# Elastocapillary pairing length of two drying lamellae

## Statement

Two identical lamellae stand side by side, clamped at their roots and free at their tips. Their facing surfaces are a distance $d$ apart at the roots. Each lamella has height $L$ and bending stiffness $D$ per width. A thin liquid film of surface tension $\gamma$ and contact angle $\theta$ joins them from a distance $s$ above the roots up to the tips. Under the premises below, the joined state is in equilibrium when $s=s_*$, with

$$
s_*=\left(\frac{9\,D\,d^{2}}{2\,\gamma\cos\theta}\right)^{1/4}.
$$

Three further statements belong to this result.

- **Existence.** An equilibrium with a joined section of positive length exists if and only if $L>s_*$. It is then unique, and it is a minimum of the energy with respect to $s$.
- **Energy.** Counted from the straight, dry pair, the energy per width of this equilibrium is $2\gamma\cos\theta\left(\tfrac43 s_*-L\right)$. The joined state therefore has the lower energy if and only if $L>\tfrac43 s_*$.
- **Edge curvature.** Just below the joined section, each lamella has a curvature of magnitude $\kappa_*=\sqrt{2\gamma\cos\theta/D}$, which does not depend on $d$.

## Premises and conventions

**Geometry.** The coordinate $x$ runs from the roots, $x=0$, to the tips, $x=L$. The spacing $d$ is the clear gap between the facing surfaces, not the distance between the mid-planes. The lamellae are uniform and long in the width direction, so every energy is stated per width.

**Elasticity.** The lamellae are thin plates of an isotropic, linearly elastic material with Young's modulus $E$, Poisson's ratio $\nu$ and thickness $h$. They are free of residual stress, and their clamps are rigid. Strain along the width is zero. Slopes are small, so that the curvature equals the second derivative of the deflection and lengths along a lamella equal lengths along $x$. Weight is left out.

**Liquid.** The film fills the joined section $s<x<L$ with uniform thickness $e$, and the limit $e\to0$ is taken. All other surfaces are dry. The liquid is at rest and so transmits no shear stress between the lamellae. The vapour has the same pressure on both sides of each free section, which therefore carries no distributed load.

**Interfaces.** The interfacial energies per area are $\gamma_{SV}$ for solid and vapour, $\gamma_{SL}$ for solid and liquid, and $\gamma$ for liquid and vapour. They do not depend on $e$. Young's law holds with $0\le\theta<\pi/2$:

$$
\gamma_{SV}-\gamma_{SL}=\gamma\cos\theta .
$$

The edge of the film moves without pinning, and the solids have no adhesion of their own. Equilibrium means that the sum of elastic and interfacial free energy is stationary at fixed temperature.

## Proof

### Step 1: Bending stiffness

Let a lamella have curvature $\kappa$, and let $z$ be the distance from its mid-plane. The strain along the height is $z\kappa$ in magnitude. Because strain along the width is zero and the faces are free of normal stress at the order used in plate theory, the corresponding stress is $Ez\kappa/(1-\nu^2)$. The elastic energy per area of the plate is half the product of stress and strain, integrated over the thickness:

$$
\frac12\,\frac{E\kappa^2}{1-\nu^2}\int_{-h/2}^{h/2}z^2\,dz
=\frac12D\kappa^2,
\qquad
D=\frac{Eh^3}{12(1-\nu^2)} .
$$

### Step 2: Separation into common and closing motion

Let $w_1(x)$ and $w_2(x)$ be the deflections of the left and right lamella, both counted positive to the right. Define

$$
m=\frac{w_1+w_2}{2},\qquad r=w_1-w_2 .
$$

Here $m$ is the common deflection and $r$ is the amount by which the gap has closed. Since $w_1=m+r/2$ and $w_2=m-r/2$, the bending energy of the pair is

$$
U_b=\frac D2\int_0^L\left(w_1''^2+w_2''^2\right)dx
=D\int_0^L\left(m''^2+\frac{r''^2}{4}\right)dx .
$$

The cross terms cancel. In the limit $e\to0$, the film imposes $r=d$ on the joined section and places no condition on $m$. The clamps require $m(0)=m'(0)=0$.

The first term of the integral is nonnegative, and it vanishes if $m''=0$ throughout. With the clamp conditions this gives $m=0$. The energy minimum is therefore symmetric: each lamella bends towards the other by $r/2$. On the joined section $r=d$ is constant, so this section is straight and contains no bending energy.

### Step 3: Shape of the free section

The slope must be continuous at $x=s$, because a kink would have infinite bending energy. The closing function thus satisfies

$$
r(0)=0,\quad r'(0)=0,\quad r(s)=d,\quad r'(s)=0 .
$$

With no distributed load on the free section, stationarity of the bending energy gives $r''''=0$, so $r$ is a cubic. The two conditions at the root leave $r=ax^2+bx^3$. The conditions at $s$ are

$$
as^2+bs^3=d,\qquad 2as+3bs^2=0 .
$$

The second gives $a=-\tfrac32bs$. Inserted in the first, this yields $-\tfrac12bs^3=d$. Hence $b=-2d/s^3$ and $a=3d/s^2$, so that

$$
r(x)=d\left(\frac{3x^2}{s^2}-\frac{2x^3}{s^3}\right).
$$

This cubic is the minimum and not merely a stationary shape. Any other admissible shape is $r+v$, where $v$ and $v'$ vanish at both ends. Two integrations by parts give

$$
\int_0^s r''v''\,dx
=\left[r''v'-r'''v\right]_0^s+\int_0^s r''''v\,dx=0 ,
$$

and therefore

$$
\int_0^s(r''+v'')^2dx=\int_0^s r''^2dx+\int_0^s v''^2dx
\ge\int_0^s r''^2dx .
$$

The lamellae do not touch below $s$. Indeed,

$$
r'(x)=\frac{6d\,x(s-x)}{s^3}>0\quad\text{for }0<x<s,
$$

so $r$ rises steadily from $0$ to $d$ and reaches $d$ at $x=s$ alone within the free section and its end points.

### Step 4: Bending energy

The second derivative of the closing function is

$$
r''(x)=\frac{6d}{s^2}\left(1-\frac{2x}{s}\right).
$$

With $y=x/s$, the integral of its square is

$$
\int_0^s r''^2dx=\frac{36d^2}{s^3}\int_0^1(1-2y)^2dy
=\frac{36d^2}{s^3}\cdot\frac13=\frac{12d^2}{s^3} .
$$

Since $m=0$, the energy of both lamellae together is

$$
U_b(s)=\frac D4\cdot\frac{12d^2}{s^3}=\frac{3Dd^2}{s^3}.
$$

### Step 5: Interfacial energy

The film covers two facing surfaces, each over the length $L-s$. On both of them a dry interface is replaced by a wet one. Relative to the dry pair, the change per width is

$$
U_i(s)=2(\gamma_{SL}-\gamma_{SV})(L-s)
=-2\gamma\cos\theta\,(L-s),
$$

where Young's law has been used. The film also has a meniscus at each of its two ends. Between parallel faces a meniscus is a circular arc of radius $e/(2\cos\theta)$ and opening angle $\pi-2\theta$. Its area per width is

$$
\frac{(\pi-2\theta)\,e}{2\cos\theta},
$$

which tends to zero with $e$. At the lower end the faces become parallel in this limit, because $r'(s)=0$. The liquid volume per width, $e(L-s)$, tends to zero as well. The menisci and the bulk of the liquid therefore add nothing to the limiting energy.

### Step 6: Equilibrium

The total energy per width, counted from the straight and dry pair, is

$$
U(s)=\frac{3Dd^2}{s^3}-2\gamma\cos\theta\,(L-s),
\qquad 0<s<L .
$$

The first term falls as $s$ grows, because a longer free section bends more gently. The second term rises, because less surface is wetted. The derivative is

$$
U'(s)=-\frac{9Dd^2}{s^4}+2\gamma\cos\theta
=2\gamma\cos\theta\left[1-\left(\frac{s_*}{s}\right)^4\right],
$$

with $s_*^4=9Dd^2/(2\gamma\cos\theta)$. It vanishes at the single positive value $s=s_*$, which is the stated length. Moreover,

$$
U''(s)=\frac{36Dd^2}{s^5}>0,
$$

so the stationary point is a minimum.

### Step 7: Existence of the joined state

If $L>s_*$, the value $s_*$ lies inside the interval $0<s<L$. The equilibrium exists, and its joined section has length $L-s_*$.

If $L\le s_*$, every $s$ in the interval is smaller than $s_*$, and $U'(s)<0$ throughout. The energy falls as the lower edge of the film moves towards the tips. No joined section of positive length is then in equilibrium: the lamellae peel apart until the joined length is zero. This proves the first of the three further statements.

### Step 8: Energy and edge curvature

The definition of $s_*$ gives $Dd^2=\tfrac29\gamma\cos\theta\,s_*^4$. The bending energy at equilibrium is therefore

$$
U_b(s_*)=\frac{3Dd^2}{s_*^3}=\frac23\gamma\cos\theta\,s_* .
$$

Adding the interfacial energy gives

$$
U(s_*)=\frac23\gamma\cos\theta\,s_*-2\gamma\cos\theta\,(L-s_*)
=2\gamma\cos\theta\left(\frac43s_*-L\right).
$$

This is negative if and only if $L>\tfrac43s_*$. For $s_*<L<\tfrac43s_*$ the joined state is still a minimum with respect to $s$, but its energy is higher than that of the straight, dry pair.

Each lamella deflects by $r/2$. As $x$ approaches $s$ from below, its curvature has the magnitude

$$
\frac{|r''(s)|}{2}=\frac{3d}{s^2}.
$$

At $s=s_*$ its square is $9d^2/s_*^4=2\gamma\cos\theta/D$, which gives the stated $\kappa_*$. All three further statements are thus proved.

## Forms for dimensioning

Inserting the stiffness from Step 1 gives the pairing length in terms of the wall thickness:

$$
s_*=\left[\frac{3Eh^3d^2}{8(1-\nu^2)\gamma\cos\theta}\right]^{1/4}.
$$

At fixed material and liquid, $s_*$ is proportional to $h^{3/4}d^{1/2}$. Doubling the gap lengthens $s_*$ by the factor $\sqrt2$, and doubling the thickness lengthens it by $2^{3/4}$.

The condition $L\le s_*$, under which no joined section persists, can also be solved for the gap. Raising it to the fourth power gives $L^4\le9Dd^2/(2\gamma\cos\theta)$. Since all quantities are positive, this is equivalent to

$$
d\ge d_{\min}=\frac{L^2}{3}\sqrt{\frac{2\gamma\cos\theta}{D}} .
$$

## Numerical illustration: nitride walls dried from water

A model of two titanium nitride walls has thickness $h=$ 15 nm, clear spacing $d=$ 50 nm and height $L=$ 600 nm. The walls are assigned an assumed Young's modulus of 400 GPa and an assumed Poisson's ratio of 0.25. The water film is assigned an assumed surface tension of 0.07 N/m and an assumed $\cos\theta$ of 0.8. The results below are those of this model.

The stiffness per width follows from Step 1, and the pairing length from the main result:

| Quantity | Value |
|---|---|
| Bending stiffness $D$ | 1.20 × 10⁻¹³ N m |
| Pairing length $s_*$ | 394 nm |
| Joined length $L-s_*$ | 206 nm |
| Height for equal energies, $\tfrac43s_*$ | 525 nm |
| Energy per width $U(s_*)$ | −8.36 × 10⁻⁹ J/m |
| Smallest gap without a joined equilibrium, $d_{\min}$ | 116 nm |

The wall height exceeds both $s_*$ and $\tfrac43s_*$. The joined state therefore exists, and it has a lower energy than the straight, dry pair. At the same height and thickness, the gap would have to be widened from 50 nm to at least 116 nm to remove this equilibrium.

The wall height $L$ at which each of the two thresholds $s_*$ and $\tfrac43s_*$ is reached is plotted against the gap $d$, with the thickness held at 15 nm and the elastic constants and liquid properties at the values above. Below the lower curve there is no joined equilibrium; between the curves it exists but has a higher energy than the straight, dry pair, and above the upper curve it has a lower energy. As the gap widens at a height of 600 nm, the model walls cross the upper curve at 65.2 nm and the lower one at 116 nm.

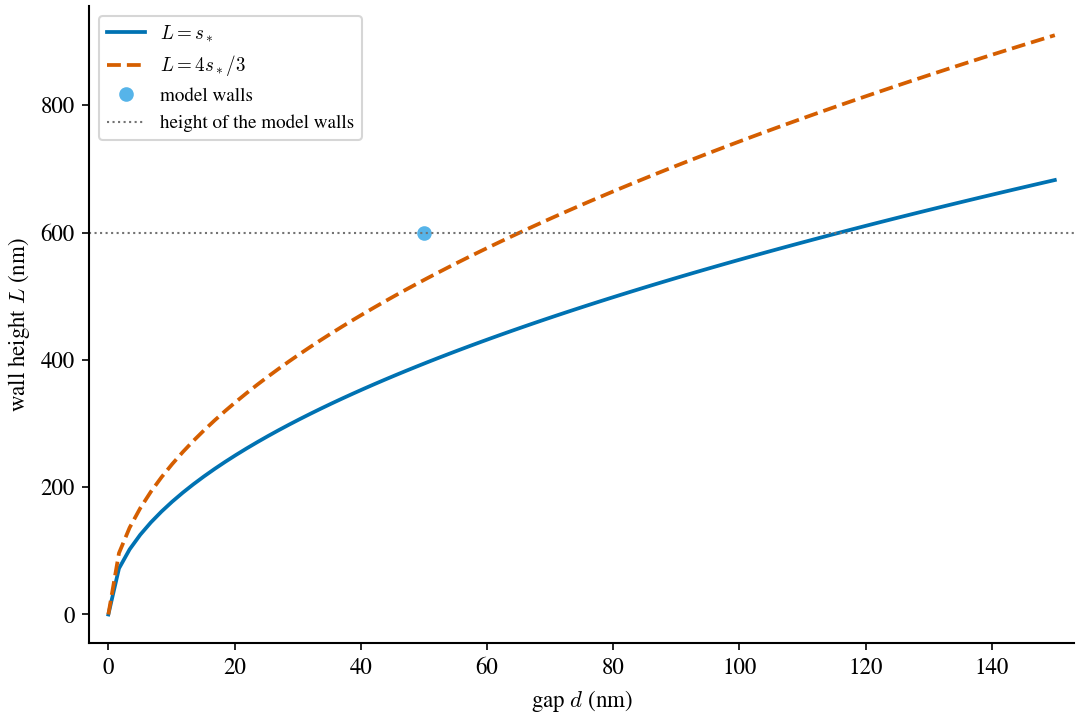

The small-slope premise can be checked from the shape in Step 3. The slope of each wall is $r'/2$. It is largest halfway up the free section, at $x=s_*/2$, where it equals $3d/(4s_*)=$ 0.0952. Its square, which the premise sets to zero against 1, is at most 0.00906.